# Silicon intervalley scattering: why LO for the g process, but LA and TO for the f process?

**Question.** The conduction band of silicon has six equivalent minima, two on each cubic axis. A g process takes an electron to the opposite minimum on the same axis, and an f process takes it to a minimum on a perpendicular axis. The selection rules for silicon say that a g process needs an LO phonon, and that an f process needs an LA or a TO phonon.

I see how crystal momentum fixes the phonon wave vector, but not how symmetry picks the branch. Why is the longitudinal phonon of the g process optical and not acoustic? And where does time reversal enter? I would like a derivation that I can follow without looking up tables of space-group products.

---

**Answer.** The scattering amplitude is a linear function of the atomic displacements. A symmetry that keeps the transition as it is can make that function blind to some displacement patterns. For the g process, spatial symmetry leaves one pattern, which is LO once the wave vector is brought back to the first zone. For the f process, spatial symmetry leaves three patterns, and time reversal removes one of them.

## 1. Premises and conventions

**Lattice.** The diamond structure has cubic constant $a$, atoms A at the lattice vectors, and atoms B displaced from them by $\mathbf d=\frac a4(1,1,1)$. Wave vectors are given in units of $2\pi/a$. Reciprocal lattice vectors are then integer triples, all even or all odd.

**Operations.** An operation $S=\{R|\boldsymbol\tau\}$ acts as $S\mathbf r=R\mathbf r+\boldsymbol\tau$, and on functions as $(S\psi)(\mathbf r)=\psi(S^{-1}\mathbf r)$. With the origin on an atom A, an operation that keeps the sublattices has $\boldsymbol\tau=0$, and one that exchanges them has $\boldsymbol\tau=\mathbf d$, up to lattice vectors.

**Electrons.** Spin is left out. The minima lie at distance $\kappa$ from the zone centre, with $\frac34<\kappa<1$, and are nondegenerate with symmetry $\Delta_1$. This means that for every $S$ with $R\mathbf k=\mathbf k$,

$$S\psi_{\mathbf k}=e^{-i\mathbf k\cdot\boldsymbol\tau}\psi_{\mathbf k}.$$

The crystal potential is real and local, so $\psi_{\mathbf k}^*$ is the state at $-\mathbf k$, up to a phase.

**Phonons.** An atom of sublattice $s$ at site $\mathbf r$ is displaced by $\mathbf e_s e^{i\mathbf q\cdot\mathbf r}$. The phase contains the full atomic position. The change of potential $V_{\mathbf e}(\mathbf r)$ is local and linear in $\mathbf e=(\mathbf e_A,\mathbf e_B)$. The amplitude is

$$M(\mathbf e)=\int\psi_{\mathbf k'}^*\,V_{\mathbf e}\,\psi_{\mathbf k}\,d^3r .$$

Lattice translations require $\mathbf q=\mathbf k'-\mathbf k$ up to a reciprocal lattice vector. I choose $\mathbf q=\mathbf k'-\mathbf k$ without any such vector, even if this lies outside the first zone. The reduction to the first zone comes later and is a separate step.

## 2. Two lemmas

**Lemma 1 (spatial symmetry).** Let $R\mathbf k=\mathbf k$ and $R\mathbf k'=\mathbf k'$. Then $M(\mathbf e)=M(\hat S\mathbf e)$, where $\hat S$ rotates the polarisation vectors and moves them to the sublattice that $S$ assigns: $(\hat S\mathbf e)_{s'}=R\mathbf e_s$.

*Proof.* Here $R\mathbf q=\mathbf q$. The transformed displacement at $\mathbf r'=S\mathbf r$ is

$$R\mathbf e_s\,e^{i\mathbf q\cdot R^{-1}(\mathbf r'-\boldsymbol\tau)}=e^{-i\mathbf q\cdot\boldsymbol\tau}\,R\mathbf e_s\,e^{i\mathbf q\cdot\mathbf r'} .$$

The undisturbed crystal is invariant under $S$, so the potential change follows the displacements: $SV_{\mathbf e}=e^{-i\mathbf q\cdot\boldsymbol\tau}V_{\hat S\mathbf e}$. An integral over the crystal does not change when $S$ acts on all its factors. Therefore

$$M(\mathbf e)=\int(S\psi_{\mathbf k'})^*(SV_{\mathbf e})(S\psi_{\mathbf k})\,d^3r=e^{i(\mathbf k'-\mathbf q-\mathbf k)\cdot\boldsymbol\tau}M(\hat S\mathbf e)=M(\hat S\mathbf e).\qquad\blacksquare$$

The phases cancel because $\mathbf q$ was not reduced.

**Lemma 2 (time reversal).** Let $S=\{R|0\}$ with $R^2=1$, $R\mathbf k=-\mathbf k'$ and $R\mathbf k'=-\mathbf k$. Then again $M(\mathbf e)=M(\hat S\mathbf e)$.

*Proof.* The function $S\psi_{\mathbf k}$ is the state at $-\mathbf k'$, so $S\psi_{\mathbf k}=e^{i\alpha}\psi_{\mathbf k'}^*$. In the same way $S\psi_{\mathbf k'}=e^{i\beta}\psi_{\mathbf k}^*$. Applying $S$ twice gives

$$\psi_{\mathbf k}=S^2\psi_{\mathbf k}=e^{i\alpha}(S\psi_{\mathbf k'})^*=e^{i(\alpha-\beta)}\psi_{\mathbf k},$$

so $e^{i\alpha}=e^{i\beta}$. The phonon wave vector is kept, since $R(\mathbf k'-\mathbf k)=-\mathbf k+\mathbf k'=\mathbf q$, and thus $SV_{\mathbf e}=V_{\hat S\mathbf e}$. Then

$$M(\mathbf e)=\int(S\psi_{\mathbf k'})^*\,V_{\hat S\mathbf e}\,(S\psi_{\mathbf k})\,d^3r=e^{i(\alpha-\beta)}\int\psi_{\mathbf k}\,V_{\hat S\mathbf e}\,\psi_{\mathbf k'}^*\,d^3r=M(\hat S\mathbf e).$$

The last step uses that $V_{\mathbf e}$ is local, so that the order of the factors does not matter. $\blacksquare$

Both lemmas have the same use. If a pattern changes sign under $\hat S$, then $M(\mathbf e)=-M(\mathbf e)=0$.

## 3. The g process

Take $\mathbf k=(0,0,\kappa)$ and $\mathbf k'=(0,0,-\kappa)$, so $\mathbf q=(0,0,-2\kappa)$. Two operations that fix both valleys are enough.

- **The twofold rotation about $z$**, $(x,y,z)\to(-x,-y,z)$, keeps the sublattices. It reverses every $x$ and $y$ displacement, so all transverse patterns drop out.
- **The glide reflection** $x\to-x$, followed by the shift $\mathbf d$, exchanges the sublattices. It leaves $z$ displacements unrotated, so $\hat S$ swaps $z_A$ and $z_B$. The pattern $z_A=-z_B$ is odd and drops out.

What remains is

$$M_g\propto z_A+z_B .$$

This looks like an acoustic pattern, but $\mathbf q$ lies outside the first zone. The reduced wave vector is

$$\mathbf q'=\mathbf q+\mathbf G=(0,0,2-2\kappa),\qquad \mathbf G=(0,0,2).$$

The displacements themselves must stay the same, so $\mathbf e_s e^{i\mathbf q\cdot\mathbf r}=\mathbf e_s e^{-i\mathbf G\cdot\mathbf r}e^{i\mathbf q'\cdot\mathbf r}$. The factor $e^{-i\mathbf G\cdot\mathbf r}$ is 1 on sublattice A. On sublattice B it is

$$e^{-i\mathbf G\cdot\mathbf d}=e^{-i(2\pi/a)\,2\,(a/4)}=e^{-i\pi}=-1 .$$

In terms of $\mathbf q'$ the allowed pattern is therefore $z'_A=-z'_B$. The same glide reflection leaves $\mathbf q'$ fixed, so the longitudinal modes on this line are either in phase or in antiphase. As $\mathbf q'\to0$, the in-phase mode becomes a uniform translation, which is LA, and the antiphase mode is LO. **The g process couples to LO and not to LA, TA or TO.**

Time reversal adds no condition here. Since $\mathbf k'=-\mathbf k$, the requirement $R\mathbf k=-\mathbf k'$ of Lemma 2 reads $R\mathbf k=\mathbf k$, which Lemma 1 already covers.

## 4. The f process

Take $\mathbf k=(\kappa,0,0)$ and $\mathbf k'=(0,\kappa,0)$, so $\mathbf q=(-\kappa,\kappa,0)$. Resolve each polarisation vector along

$$\hat{\mathbf l}=\tfrac1{\sqrt2}(-1,1,0),\qquad \hat{\mathbf t}=\tfrac1{\sqrt2}(1,1,0),\qquad \hat{\mathbf z}=(0,0,1),$$

with components $l_s,t_s,z_s$.

- **The glide reflection $S_1$:** $z\to-z$, followed by the shift $\mathbf d$. It fixes both valleys, so Lemma 1 applies. It exchanges the sublattices and reverses $z$.
- **The mirror $S_2$:** $(x,y,z)\to(-y,-x,z)$. It keeps the sublattices. It carries $(\kappa,0,0)$ to $(0,-\kappa,0)=-\mathbf k'$ and $(0,\kappa,0)$ to $(-\kappa,0,0)=-\mathbf k$, so Lemma 2 applies. It keeps $l$ and $z$ and reverses $t$.

The six patterns have these signs. The branch is the one that the pattern describes as $\mathbf q\to0$ along this direction, where in-phase patterns are acoustic and antiphase patterns are optical.

| Pattern | $\hat S_1$ | $\hat S_2$ | Branch | Result |
|---|---|---|---|---|
| $l_A=l_B$ | $+$ | $+$ | LA | allowed |
| $z_A=-z_B$ | $+$ | $+$ | TO, along $z$ | allowed |
| $t_A=t_B$ | $+$ | $-$ | TA, in plane | forbidden by time reversal |
| $l_A=-l_B$ | $-$ | $+$ | LO | forbidden |
| $z_A=z_B$ | $-$ | $+$ | TA, along $z$ | forbidden |
| $t_A=-t_B$ | $-$ | $-$ | TO, in plane | forbidden |

Hence, with two constants $\Lambda$ and $Z$,

$$M_f=\Lambda\,(l_A+l_B)+Z\,(z_A-z_B).$$

**The f process couples to LA and to one TO branch.** Without time reversal the in-plane TA phonon would have passed as well.

Both operations leave $\mathbf q$ fixed, so each phonon mode can be given a definite sign under each of them. The two allowed patterns have equal signs and may mix at finite $\mathbf q$. Section 6 follows this mixing.

## 5. Are the surviving amplitudes really nonzero?

A selection rule shows what vanishes. An explicit model can show that nothing else has to. Take the $\Delta_1$ functions

$$\psi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}\,[1+\eta\,s(\mathbf r)],\qquad s(\mathbf r)=\sum_{\mathbf G}\left(1+e^{-i\mathbf G\cdot\mathbf d}\right)e^{i\mathbf G\cdot\mathbf r},$$

where $\mathbf G$ runs over the eight vectors $(\pm1,\pm1,\pm1)$ and $\eta$ is small, real and nonzero. The function $s$ is real and has the full symmetry of the crystal. It is a sum of equal cubic functions centred on the atoms. The required transformation law then follows from the plane-wave factor.

Let every atom carry a rigid potential with Fourier transform proportional to $e^{-\gamma Q^2}$, where $Q$ is in units of $2\pi/a$ and $\gamma>0$. Displacing the atoms changes the potential by $-\mathbf e\cdot\nabla$ of the atomic potentials. To first order in $\eta$ the product $\psi_{\mathbf k'}^*\psi_{\mathbf k}$ is $e^{-i\mathbf q\cdot\mathbf r}(1+2\eta s)$. Up to a common factor, the amplitude is

$$M\propto e^{-\gamma q^2}\,\mathbf q\cdot(\mathbf e_A+\mathbf e_B)+2\eta\sum_{\mathbf G}\left(1+e^{-i\mathbf G\cdot\mathbf d}\right)e^{-\gamma|\mathbf q-\mathbf G|^2}(\mathbf q-\mathbf G)\cdot\left(\mathbf e_A+\mathbf e_Be^{i\mathbf G\cdot\mathbf d}\right).$$

For $\mathbf G=(g_x,g_y,g_z)$ with each $g_i=\pm1$, one has $\cos(\mathbf G\cdot\mathbf d)=0$ and $\sin(\mathbf G\cdot\mathbf d)=-g_xg_yg_z$. Summing the eight terms for the g process gives

$$M_g\propto-(z_A+z_B)\left[2\kappa e^{-4\gamma\kappa^2}+16\eta\,e^{-\gamma(4\kappa^2+3)}\left(2\kappa\cosh4\gamma\kappa-\sinh4\gamma\kappa\right)\right].$$

For the f process, with $v=e^{-\gamma(3+2\kappa^2)}$, the sum gives

$$\Lambda\propto\sqrt2\left\{\kappa e^{-2\gamma\kappa^2}+8\eta v\left[\kappa(1+\cosh4\gamma\kappa)-\sinh4\gamma\kappa\right]\right\},$$

$$Z\propto8i\eta v\,(\cosh4\gamma\kappa-1).$$

The patterns found in Sections 3 and 4 are the ones that appear, and no others. For small $\eta$ the g amplitude and $\Lambda$ are nonzero because of their first terms. $Z$ is nonzero because $\cosh4\gamma\kappa>1$. The model has the space-group and time-reversal symmetry of the premises, so these symmetries cannot forbid any of the three patterns.

## 6. Numerical illustration: which phonon energies take part?

The rules select branches, and a simple lattice model turns the branches into energies. Let each atom of mass $\mu$ be joined to its four neighbours at $\mathbf b=\frac a4\mathbf n$, with

$$\mathbf n=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

A bond stores the energy $\frac12\,\Delta\mathbf u\cdot K_{\mathbf n}\Delta\mathbf u$, where $\Delta\mathbf u$ is the relative displacement. The matrix $K_{\mathbf n}$ has diagonal elements $\alpha$ and off-diagonal elements $\beta n_in_j$. With $F=\sum_{\mathbf n}K_{\mathbf n}e^{i\mathbf q\cdot\mathbf b}$ the equations of motion are

$$\mu\omega^2\mathbf e_A=4\alpha\,\mathbf e_A-F\mathbf e_B,\qquad \mu\omega^2\mathbf e_B=4\alpha\,\mathbf e_B-F^\dagger\mathbf e_A .$$

At $\mathbf q=0$, $F=4\alpha$ times the unit matrix, and the antiphase modes have $\mu\omega_0^2=8\alpha$. This fixes the scale.

**g phonon.** For $\mathbf q=(0,0,-2\kappa)$ the element $F_{zz}$ is $4\alpha\cos\pi\kappa$, and $F$ does not mix $z$ with $x$ or $y$. The allowed pattern $z_A=z_B$ gives $\mu\omega^2=4\alpha(1-\cos\pi\kappa)$, hence

$$\omega_{\rm LO}=\omega_0\sin\frac{\pi\kappa}2 .$$

The forbidden pattern $z_A=-z_B$, which is LA at the same reduced wave vector, has $\omega_{\rm LA}=\omega_0\cos(\pi\kappa/2)$.

**f phonons.** For $\mathbf q=(-\kappa,\kappa,0)$ put $\theta=\pi\kappa$ and $\rho=\beta/\alpha$. The bond phases $\mathbf q\cdot\mathbf b$ are $0,-\theta,\theta,0$ in the order listed. In the basis $\hat{\mathbf l},\hat{\mathbf z}$ this gives

$$F_{ll}=2\alpha(1+\cos\theta)-2\beta(1-\cos\theta),\quad F_{zz}=2\alpha(1+\cos\theta),\quad F_{lz}=F_{zl}=-2\sqrt2\,i\beta\sin\theta .$$

Insert the allowed form $l_A=l_B$, $z_A=-z_B$ and divide by $8\alpha$. The squared frequencies $x=\omega^2/\omega_0^2$ are the eigenvalues of a Hermitian $2\times2$ matrix with diagonal elements and off-diagonal modulus

$$D_l=\frac{(1+\rho)(1-\cos\theta)}4,\qquad D_z=\frac{3+\cos\theta}4,\qquad W=\frac{\sqrt2}4\,\rho\sin\theta,$$

so that

$$x_\pm=\frac{D_l+D_z}2\pm\sqrt{\left(\frac{D_l-D_z}2\right)^2+W^2}.$$

For $\rho>0$ and $0<\kappa<1$, $W$ is nonzero, so the two branches never touch. As $\kappa\to0$, $x_-\to0$ and $x_+\to1$. The lower branch is therefore LA and the upper one TO, by continuity.

**Numbers.** The compiled TO frequency of silicon, 517 cm⁻¹ at 300 K (Ioffe Institute), is used as the zone-centre value, so $\hbar\omega_0=$ 64.1 meV. The valley position $\kappa=$ 0.85 and the force-constant ratio $\rho=$ 0.7 are assumed parameters. The reduced g wave vector is then 0.30 in units of $2\pi/a$. The model energies are:

| Process | Phonon | Model energy (meV) | Coupling |
|---|---|---|---|
| g | LO | 62.3 | allowed |
| g | LA | 15.0 | forbidden |
| f | LA | 44.7 | allowed |
| f | TO | 58.9 | allowed |

The mixing of the f modes is visible here. In the lower mode the pattern $l_A=l_B$ has a weight of 11 %, and the rest is motion along $z$. The name LA still fits its direction of motion. Adding the reciprocal lattice vector $(1,-1,1)$ to $\mathbf q$ gives the reduced vector $(1-\kappa,\kappa-1,1)$, which makes an angle of 12° with the $z$ axis. Seen from the first zone, the lower f phonon is thus mainly longitudinal.

The two allowed f branches stay apart where the energies of the unmixed patterns cross, and the lower branch passes from the $l_A=l_B$ curve at small $\kappa$ to the $z_A=-z_B$ curve before the valley position is reached. Plotted are the model energies $\hbar\omega_0\sqrt{x_\pm}$ against $\kappa$, together with $\hbar\omega_0\sqrt{D_l}$ and $\hbar\omega_0\sqrt{D_z}$, which leave out the coupling $W$. The force-constant ratio is held at $\rho=$ 0.7 and the zone-centre energy at $\hbar\omega_0=$ 64.1 meV, and the vertical line marks $\kappa=$ 0.85.

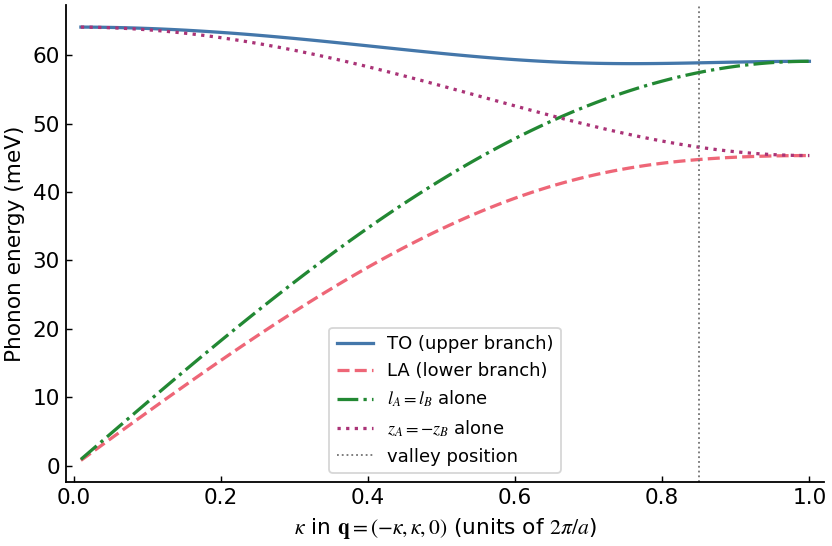

In this model of silicon, a g transition between the minima exchanges 62.3 meV with the lattice, and an f transition exchanges either 44.7 or 58.9 meV.